Krichevskii parameter and the near-critical solvent excess around a solute

1. Beside the definitions: what is held fixed, and which limit comes first

A classical, homogeneous, isotropic fluid holds N₁ solvent and N₂ solute molecules in a volume V at temperature T and pressure P. Write N = N₁ + N₂, ρᵢ = Nᵢ/V, ρ = N/V = 1/v and x = N₂/N. Boltzmann's constant is k, and partial volumes and chemical potentials μᵢ are per molecule. All derivatives are taken at fixed T. The pure solvent has the isothermal compressibility κ = −(1/v)(∂v/∂P), with the dimensionless form χ = ρkTκ. Define

A = (∂P/∂x) at fixed T and v, for x → 0.  (1)

Thus A measures the pressure change when solvent molecules are replaced by solute in a rigid container. Its value A_c at the solvent's critical point (T_c, ρ_c) is the Krichevskii parameter. The limit x → 0 is taken first, and the critical point is approached afterwards.

There are four premises.

(a) The Helmholtz energy per volume, f, is that of an ideal gas mixture plus a residual part f_res, which has continuous second derivatives in ρ₁ and ρ₂ down to ρ₂ = 0.

(b) The pair distribution functions gᵢⱼ(r) refer to molecular centres in an open system and are averaged over orientations. Away from the critical point, hᵢⱼ = gᵢⱼ − 1 is absolutely integrable.

(c) The critical point is approached through stable one-phase states, along which κ → +∞ while A tends to a finite A_c.

(d) Along this approach g₁₂(r) stays below a fixed bound g_max.

2. Beside the partial volume: how κ enters

Write V = Nv(T, P, x). At fixed N₁ one has ∂x/∂N₂ = (1 − x)/N, so the solute's partial volume, ∂V/∂N₂ at fixed P and N₁, is

V₂ = v + (1 − x)(∂v/∂x) at fixed P.

At x = 0 the definitions of κ and A give

dP = −dv/(vκ) + A dx.

Setting dP = 0 yields ∂v/∂x = vκA. The solvent's partial volume V₁ equals v there, so at infinite dilution

V₂∞ = V₁(1 + κA).  (2)

The first term is the volume of one more solvent molecule. The second is the expansion that removes the pressure change caused by turning that molecule into solute.

Now add solute at fixed V and N₁ instead. Starting from x = 0, this makes dv = −v² dρ₂ and dx = v dρ₂. The same expression for dP gives

(∂P/∂ρ₂) at fixed ρ₁ = v/κ + vA = V₂∞/κ.  (3)

3. Beside the correlation integrals: why they are thermodynamic derivatives

A hat denotes the Fourier transform, ĥ(q) = ∫h(r) exp(−i q·r) d³r. The Kirkwood–Buff integrals are Gᵢⱼ = ĥᵢⱼ(0).

By the definition of gᵢⱼ, the mean number of ordered pairs of distinct molecules, ⟨NᵢNⱼ⟩ − δᵢⱼ⟨Nᵢ⟩, is the integral of ρᵢρⱼgᵢⱼ over both positions. Subtracting ⟨Nᵢ⟩⟨Nⱼ⟩ replaces gᵢⱼ by hᵢⱼ, whose double integral is VGᵢⱼ for large V by (b). Differentiating the grand-canonical average ⟨Nᵢ⟩ with respect to μⱼ gives the covariance of Nᵢ and Nⱼ divided by kT. Together these statements give

kT ∂ρᵢ/∂μⱼ = ρᵢδᵢⱼ + ρᵢρⱼGᵢⱼ,  (4)

with the other chemical potential fixed.

The direct correlation functions cᵢⱼ are defined by the Ornstein–Zernike equation

ĥᵢⱼ(q) = ĉᵢⱼ(q) + Σₙ ĉᵢₙ(q) ρₙ ĥₙⱼ(q).  (5)

Write Cᵢⱼ = ĉᵢⱼ(0). The argument zero is a wave number, so Cᵢⱼ is the integral of cᵢⱼ(r) over all space. With the diagonal matrix D = diag(ρ₁, ρ₂), equation (5) at q = 0 reads G = C + CDG, and the right side of (4) is D + DGD. Multiplying out,

(D⁻¹ − C)(D + DGD) = 1 + (G − C − CDG)D = 1.

Hence D⁻¹ − C is the inverse of the matrix (4):

(1/kT) ∂μᵢ/∂ρⱼ = δᵢⱼ/ρᵢ − Cᵢⱼ,  (6)

with the other density fixed. Since μᵢ = ∂f/∂ρᵢ and the ideal gas supplies the term δᵢⱼ/ρᵢ,

Cᵢⱼ = −(1/kT) ∂²f_res/∂ρᵢ∂ρⱼ.  (7)

By (a), C is symmetric and has a finite limit for ρ₂ → 0.

4. Beside the dilute limit: the solute term that survives

The isothermal Gibbs–Duhem relation, dP = Σᵢ ρᵢ dμᵢ, turns (6) into

∂P/∂ρⱼ = kT(1 − Σᵢ ρᵢCᵢⱼ).

For j = 2 the 1 is the product of the vanishing weight ρ₂ and the diverging ideal term 1/ρ₂. It therefore survives dilution, whereas ρ₂C₂₂ and ρ₂C₂₁ vanish. For j = 1 the left side becomes 1/(ρκ), so

1 − ρC₁₁ = 1/χ.  (8)

For j = 2 the left side is given by (3), so

ρC₁₂ = 1 − V₂∞/(kTκ).  (9)

5. Beside the excess number: one solute factor and one solvent factor

The mean solvent density at distance r from a solute molecule is ρg₁₂(r). The excess over the same region of unperturbed solvent, including the deficit in the solute's core, is therefore N_ex = ρG₁₂.

For ρ₂ → 0 the sum in (5) keeps its n = 1 term. The 11 component then gives 1 + ρĥ₁₁ = 1/(1 − ρĉ₁₁), and the 21 component gives ĥ₂₁ = ĉ₂₁(1 + ρĥ₁₁). Using the symmetry in the indices,

ĥ₁₂(q) = ĉ₁₂(q)/[1 − ρĉ₁₁(q)].  (10)

Set q = 0 and insert (8) and (9):

N_ex = χρC₁₂ = ρ(kTκ − V₂∞).  (11)

The solute enters through C₁₂, and the pure solvent multiplies ρC₁₂ by χ. Since χ is positive, N_ex has the sign of C₁₂.

6. Beside the divergence: two signs with different thresholds

Substituting (2) into (9) and (11) gives

ρC₁₂ = 1 − 1/χ − A/(ρkT),  (12)

N_ex = κ(ρkT − A) − 1.  (13)

Under (c), equations (2), (13) and (12) have the limits

V₂∞/κ → A_c/ρ_c,
N_ex/κ → ρ_c kT_c − A_c,
ρC₁₂ → 1 − A_c/(ρ_c kT_c).  (14)

The direct integral stays finite because κ cancels between the numerator and denominator of (9). The other two quantities diverge in proportion to κ when their coefficients in (14) are nonzero. The sign of V₂∞ is that of A_c, but the sign of N_ex is that of ρ_c kT_c − A_c. Three cases follow:

• A_c < 0: V₂∞ → −∞ and N_ex → +∞.
• 0 < A_c < ρ_c kT_c: V₂∞ → +∞ and N_ex → +∞.
• A_c > ρ_c kT_c: V₂∞ → +∞ and N_ex → −∞.

The thresholds differ because the term kTκ in (11) diverges at the same rate as V₂∞. As a check, let the solute be a labelled solvent molecule. Relabelling leaves P unchanged, so A = 0 and V₂∞ = V₁. Yet (13) gives N_ex = χ − 1, which diverges and equals the value of ρG₁₁ obtained from (4) for the pure solvent.

7. Beside the first shell: it cannot hold the divergence

Choose a fixed radius R that encloses the solute and its first shell of neighbours. Split N_ex = N_in + N_out, where N_in is the integral of 4πρr²h₁₂(r) from 0 to R. Let n_R = (4π/3)ρR³. A distribution function is nonnegative, and (d) bounds it above, so

−n_R ≤ N_in ≤ (g_max − 1)n_R.  (15)

Both bounds stay finite at the critical point. Whenever N_ex diverges, N_in/N_ex therefore tends to zero, and this holds for every fixed R. The divergent part of the excess lies beyond any fixed number of shells. For a diverging deficit the lower bound, which needs no premise (d), already forces N_out → −∞.

8. Beside the long range: what grows is a length

To give the outer region a shape, add a model premise: for r ≥ R, h₁₂ is obtained from (10) with the quadratic forms

1 − ρĉ₁₁(q) = 1/χ + ℓ²q²,  ĉ₁₂(q) = C₁₂ − mq².

Here ℓ is a fixed length and m is a fixed coefficient of either sign. Define ξ = ℓ√χ. Dividing the two polynomials gives

ĥ₁₂(q) = (C₁₂ + m/ξ²)/[ℓ²(q² + 1/ξ²)] − m/ℓ².

The constant term transforms to a contribution at the origin and belongs to N_in. For the other term, the angular integration reduces the transform of exp(−r/ξ)/(4πr) to the integral of exp(−r/ξ) sin(qr)/q over r from 0 to ∞, which is 1/(q² + 1/ξ²). Hence

h₁₂(r) = (C₁₂ + m/ξ²) exp(−r/ξ)/(4πℓ²r) for r ≥ R.  (16)

The amplitude stays finite while the range ξ grows as √χ. With y = R/ξ, the integral of r exp(−r/ξ) from R to ∞ is ξ²(1 + y)exp(−y), so

N_out = ρ(χC₁₂ + m/ℓ²)(1 + y)exp(−y).

Subtracting this from (11) leaves

N_in = N_ex[1 − (1 + y)exp(−y)] − (ρm/ℓ²)(1 + y)exp(−y).  (17)

For small y the square bracket begins with y²/2 = R²/(2ℓ²χ), which cancels the factor χ in N_ex. At the critical point, therefore,

N_in → ρ(C₁₂R²/2 − m)/ℓ².  (18)

This limit contains m, which is absent from N_ex. For C₁₂ < 0 and m < C₁₂R²/2, the model has a surplus of solvent inside R together with N_ex → −∞. Local density enhancement and the critical divergence can thus have opposite signs.

9. Beside the van der Waals model: A and C₁₂ by separate routes

Take attraction parameters a₁, a₂, a₁₂ and covolumes b₁, b₂, with

f_res = −ρkT ln(1 − ρ₁b₁ − ρ₂b₂) − (a₁ρ₁² + 2a₁₂ρ₁ρ₂ + a₂ρ₂²).

The relation P = Σᵢ ρᵢ ∂f/∂ρᵢ − f gives P = kT/(v − b) − a/v², where b = (1 − x)b₁ + xb₂ and a = (1 − x)²a₁ + 2x(1 − x)a₁₂ + x²a₂. At x = 0, db/dx = b₂ − b₁ and da/dx = 2(a₁₂ − a₁). Differentiating P with respect to x and to ρ gives

A = kT(b₂ − b₁)/(v − b₁)² − 2(a₁₂ − a₁)/v²,
1/χ = 1/(1 − ρb₁)² − 2a₁ρ/(kT).  (19)

Independently, (7) gives

C₁₂ = 2a₁₂/(kT) − (b₁ + b₂)/(1 − ρb₁) − ρb₁b₂/(1 − ρb₁)².  (20)

At the solvent's critical point the first two volume derivatives of P vanish: kT/(v − b₁)² = 2a₁/v³ and kT/(v − b₁)³ = 3a₁/v⁴. Their ratio gives v − b₁ = 2v/3. Thus v_c = 3b₁, kT_c = 8a₁/(27b₁), P_c = a₁/(27b₁²) and ρ_c kT_c = 8P_c/3.

On the critical isochore put τ = T/T_c > 1, s = b₂/b₁ and λ = a₁₂/a₁. Equations (19) and (20) become

χ = 4τ/[9(τ − 1)],
A = P_c[2τ(s − 1) + 6(1 − λ)],
ρC₁₂ = 9λ/(4τ) − 1/2 − 3s/4.  (21)

These three expressions satisfy (12). As τ → 1, χ diverges and A tends to A_c = P_c(4 + 2s − 6λ), so the model obeys (c). The partial volume diverges to +∞ for λ < (2 + s)/3, and the excess diverges to −∞ for λ < (2 + 3s)/9.

10. Beside the numbers: a model of H₂ in CO₂

Assume the following parameters, quoted per mole; division of a by the square of Avogadro's constant and of b by that constant gives the molecular values. The solvent, standing for CO₂, has a₁ = 0.36 Pa m⁶/mol² and b₁ = 43 cm³/mol. The solute, standing for H₂, has a₂ = 0.025 Pa m⁶/mol² and b₂ = 27 cm³/mol. Assume also a₁₂ = √(a₁a₂), ℓ = 0.2 nm, m = 0 and R = 0.6 nm. All results below belong to this model.

The critical point lies at T_c = 298 K and P_c = 7.21 MPa, with V₁ = 129 cm³/mol. The ratios are s = 0.628 and λ = 0.264. The Krichevskii parameter is A_c = 26.5 MPa, which exceeds ρ_c kT_c = 19.2 MPa, so the solute falls in the third case of note 6. Along the critical isochore, (2), (11), (17) and (21) give:

τ − 1 | A (MPa) | χ | V₂∞/V₁ | ρC₁₂ | N_ex | ξ (nm) | N_in
0.1 | 26.0 | 4.89 | 7.00 | −0.432 | −2.11 | 0.442 | −0.830
0.01 | 26.4 | 44.9 | 62.1 | −0.384 | −17.2 | 1.34 | −1.29
0.001 | 26.5 | 445 | 613 | −0.379 | −168 | 4.22 | −1.55

From the first row to the last, the total deficit grows by a factor of 79.8 and the deficit inside R by a factor of 1.87. At the critical point ρC₁₂ tends to −0.378 and, by (18), N_in tends to −1.70, while N_ex → −∞.

The sphere of radius R holds n_R = 4.22 molecules of unperturbed solvent. Emptying it completely would account for 2.5 percent of the deficit of 168 molecules in the last row. By (15), and independently of the assumed ℓ and m, at least the remainder lies beyond the first shell.

The deficit inside R levels off at 1.70 molecules, well below the bound n_R, while the total deficit keeps growing as 1/(τ − 1). The curves show −N_ex and its two parts along the critical isochore, for ℓ = 0.2 nm, m = 0 and R = 0.6 nm. As τ → 1 the outer part, −N_out, carries almost the whole deficit.

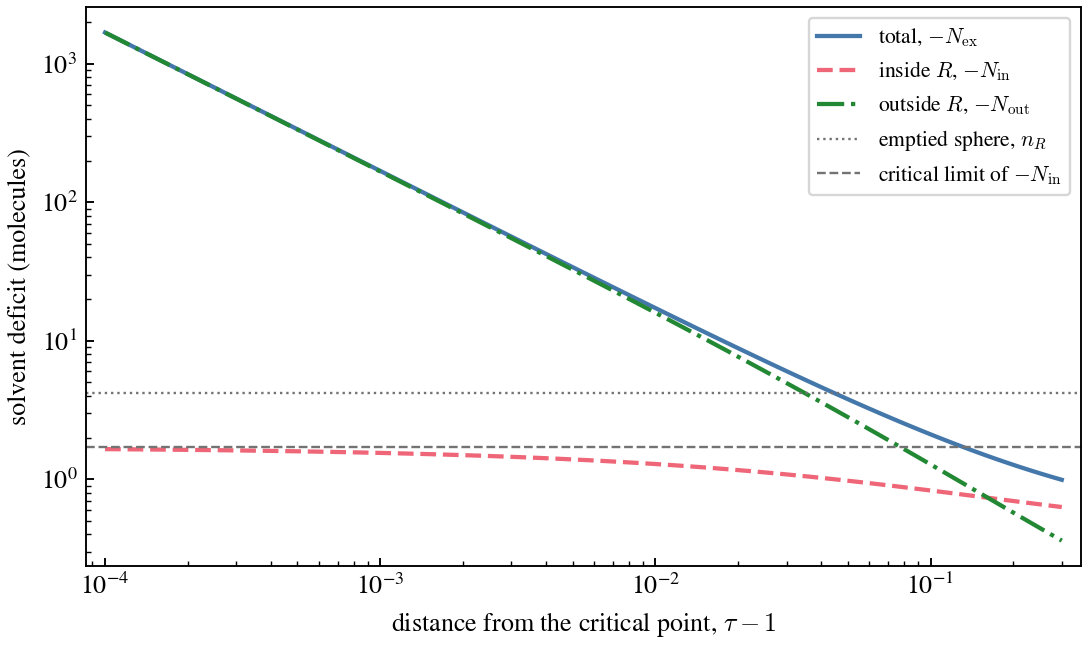

